# Enhancement of W(CO)₆ vapour by argon: a two-site cell model

**Problem.** Solid 1, W(CO)₆, is in equilibrium with its vapour in carrier 2, Ar, at temperature $T$ and total pressure $P$. Its vapour pressure without carrier is $p_{\rm sat}$, and its mole fraction in the gas is $y_1$. The solid is incompressible, has molar volume $V_s$ and dissolves no carrier. The molecules do not react. Find the enhancement factor $E=y_1P/p_{\rm sat}$ for the smallest lattice gas of independent cells that distinguishes the pair interactions. Compare it with the general virial result and evaluate it.

## (a) The model and its virial coefficients

Divide the gas into sites of molar volume $b$, each empty or holding one molecule. Define $x=Pb/RT$. Let $z_i$ be the statistical weight of a site holding species $i$ relative to an empty site. At fixed $T$, $z_i\propto e^{\mu_i/RT}$, where $\mu_i$ is the molar chemical potential.

Independent single sites give $x=\ln(1+z_1+z_2)=-\ln(1-b\rho)$, with $\rho$ the total molar density. All second virial coefficients then equal $b/2$, so one site cannot distinguish $B_{12}$ from $B_{22}$.

Take instead independent cells of two sites. A pair $ij$ in one cell carries the Boltzmann factor $w_{ij}=w_{ji}$ of its interaction energy. The nine states of a cell give the grand partition function

$$\xi=1+2z_1+2z_2+w_{11}z_1^2+2w_{12}z_1z_2+w_{22}z_2^2=e^{2x}.\tag{1}$$

The molar densities follow from $b\rho_i=z_i\,\partial x/\partial z_i$, so

$$y_1=\frac{z_1(1+w_{11}z_1+w_{12}z_2)}{z_1+z_2+w_{11}z_1^2+2w_{12}z_1z_2+w_{22}z_2^2}.\tag{2}$$

To second order, $x=z_1+z_2-\sum_{ij}(1-w_{ij}/2)z_iz_j$. Eliminating the $z_i$ in favour of the densities gives $P/RT=\rho+\sum_{ij}B_{ij}\rho_i\rho_j$, with

$$B_{ij}=b\left(1-\frac{w_{ij}}{2}\right).\tag{3}$$

## (b) Equilibrium in closed form

Without carrier, $z_2=0$ and $x=x_s=p_{\rm sat}b/RT$. Equation (1) then fixes the saturation weight $z_s$. Compressing the solid raises $\mu_1$ by $V_s(P-p_{\rm sat})$, so

$$z_s=\frac{\sqrt{1+w_{11}(e^{2x_s}-1)}-1}{w_{11}},\qquad z_1=z_s\,e^{V_s(P-p_{\rm sat})/RT}.\tag{4}$$

With $A=1+w_{12}z_1$, the positive root of (1) is

$$z_2=\frac{\sqrt{A^2+w_{22}\left(e^{2x}-1-2z_1-w_{11}z_1^2\right)}-A}{w_{22}}.\tag{5}$$

Equations (2), (4) and (5) solve the model.

For a sparingly volatile solid take $p_{\rm sat}\to0$ at fixed $P$. Then $z_s/x_s\to1$, $y_1\to0$, and $E$ tends to

$$E_0=e^{PV_s/RT}\,\frac{x}{z}\,\frac{1+w_{12}z}{1+w_{22}z},\qquad z=\frac{\sqrt{1+w_{22}(e^{2x}-1)}-1}{w_{22}}.\tag{6}$$

## (c) Expansion in pressure

For the pure carrier, (1) gives

$$\frac{x}{z}=1+\left(\frac{w_{22}}{2}-1\right)z+\left(\frac43-w_{22}\right)z^2+\dots,$$

whose inverse is $z=x+(1-w_{22}/2)x^2+\dots$. By (3), the three factors of $E_0$ contribute to $\ln E_0$, at first order:

- $PV_s/RT$, from compression of the solid;
- $(w_{22}/2-1)x=-B_{22}P/RT$, from the nonideality of the pure carrier;
- $(w_{12}-w_{22})x=2(B_{22}-B_{12})P/RT$, from the different weights with which a carrier molecule pairs with the two species.

Adding these and keeping the next order gives

$$\ln E_0=\frac{P(V_s-2B_{12}+B_{22})}{RT}+kx^2+O(x^3),\tag{7}$$

$$k=w_{12}\left(1-\frac{w_{12}+w_{22}}{2}\right)+\frac{5w_{22}^2}{8}-\frac{w_{22}}{2}-\frac16.$$

## (d) The general statement

Take any gas mixture with molar volume $RT/P+B$ to leading virial order, where $B=\sum_{ij}y_iy_jB_{ij}$. The residual Gibbs energy of $n$ moles is $nBP$. Differentiating with respect to the amount of species 1 gives its fugacity coefficient:

$$\ln\varphi_1=\frac{(2y_1B_{11}+2y_2B_{12}-B)P}{RT}.$$

For the pure saturated vapour, $\ln\varphi_{\rm sat}=B_{11}p_{\rm sat}/RT$. Equality of the fugacities in gas and solid requires

$$y_1\varphi_1P=\varphi_{\rm sat}\,p_{\rm sat}\,e^{V_s(P-p_{\rm sat})/RT}.$$

In the limit $p_{\rm sat}/P\to0$, $y_1\to0$, we have $\varphi_{\rm sat}\to1$ and $B\to B_{22}$. Hence

$$\boxed{\frac{y_1P}{p_{\rm sat}}=E_{\rm vir}=\exp\left[\frac{P(V_s-2B_{12}+B_{22})}{RT}\right]}\tag{8}$$

The exponent is identical to the first term of (7) for every choice of the $w_{ij}$. The coefficient $B_{11}$ drops out of the general result, as $w_{11}$ drops out of (6).

## (e) Numbers

Take $T$ = 330 K. Assume the model parameters $b$ = 40 cm³/mol, $V_s$ = 130 cm³/mol, $p_{\rm sat}$ = 100 Pa, $w_{11}$ = 60, $w_{12}$ = 8 and $w_{22}$ = 2.5. The results below belong to this model and are not data for W(CO)₆ or Ar.

Equation (3) gives $B_{12}$ = −120 cm³/mol and $B_{22}$ = −10 cm³/mol. Thus $V_s-2B_{12}+B_{22}$ = 360 cm³/mol, and the cross term $-2B_{12}$ is its largest part. The second-order coefficient is $k$ = −31.5.

| $P$ (MPa) | $E_0$, from (6) | $E_{\rm vir}$, from (8) | $\ln(E_0/E_{\rm vir})$ | $kx^2$ | $y_1=E_0p_{\rm sat}/P$ |
|---|---|---|---|---|---|
| 0.1 | 1.01314 | 1.01321 | −6.64 × 10⁻⁵ | −6.70 × 10⁻⁵ | 0.00101 |
| 1 | 1.133 | 1.140 | −0.00616 | −0.00670 | 1.13 × 10⁻⁴ |
| 5 | 1.714 | 1.927 | −0.117 | −0.167 | 3.43 × 10⁻⁵ |

At 1 MPa the full solution (2), (4), (5) differs from $E_0$ by a relative amount of 1.6 × 10⁻⁵, which measures the effect of the finite $p_{\rm sat}$.

The virial formula exceeds the model value by 0.62 % at 1 MPa and by 12 % at 5 MPa. At the lowest pressure the term $kx^2$ accounts for the difference to within a few per cent. Down the table the partial pressure $y_1P=E_0p_{\rm sat}$ of the precursor rises, while its mole fraction falls.

The enhancement factor in the limit $p_{\rm sat}\to0$ is plotted against $P$ at $T$ = 330 K, with the model parameters above held fixed. The virial result (8) merges with $E_0$ at low pressure and lies increasingly above it as $P$ rises, while the expansion (7) with the term $kx^2$ follows $E_0$ further and then falls below it. Compression of the solid alone, $e^{PV_s/RT}$, gives only the smaller part of the enhancement; the rest comes from the interactions in the gas.

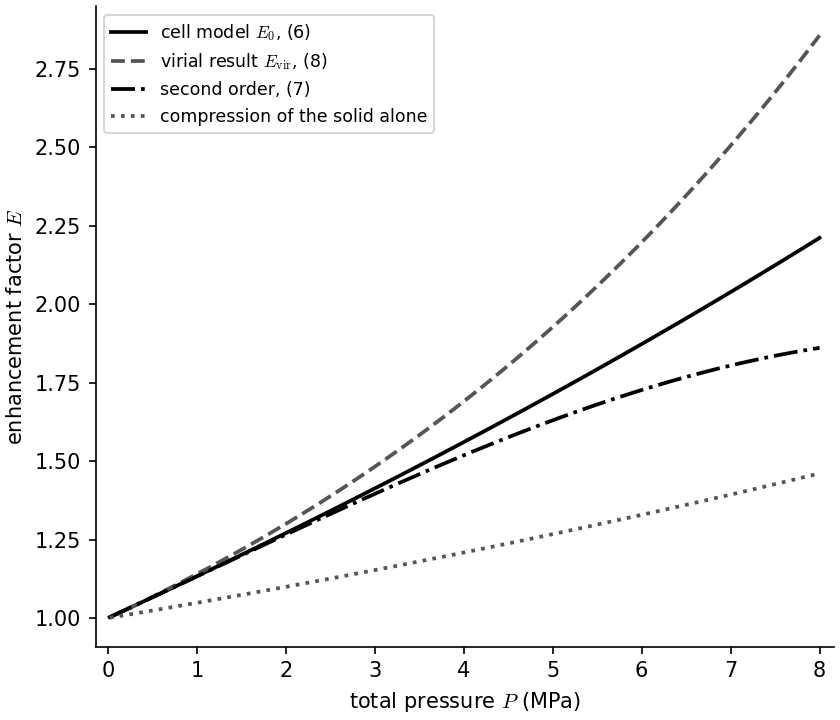

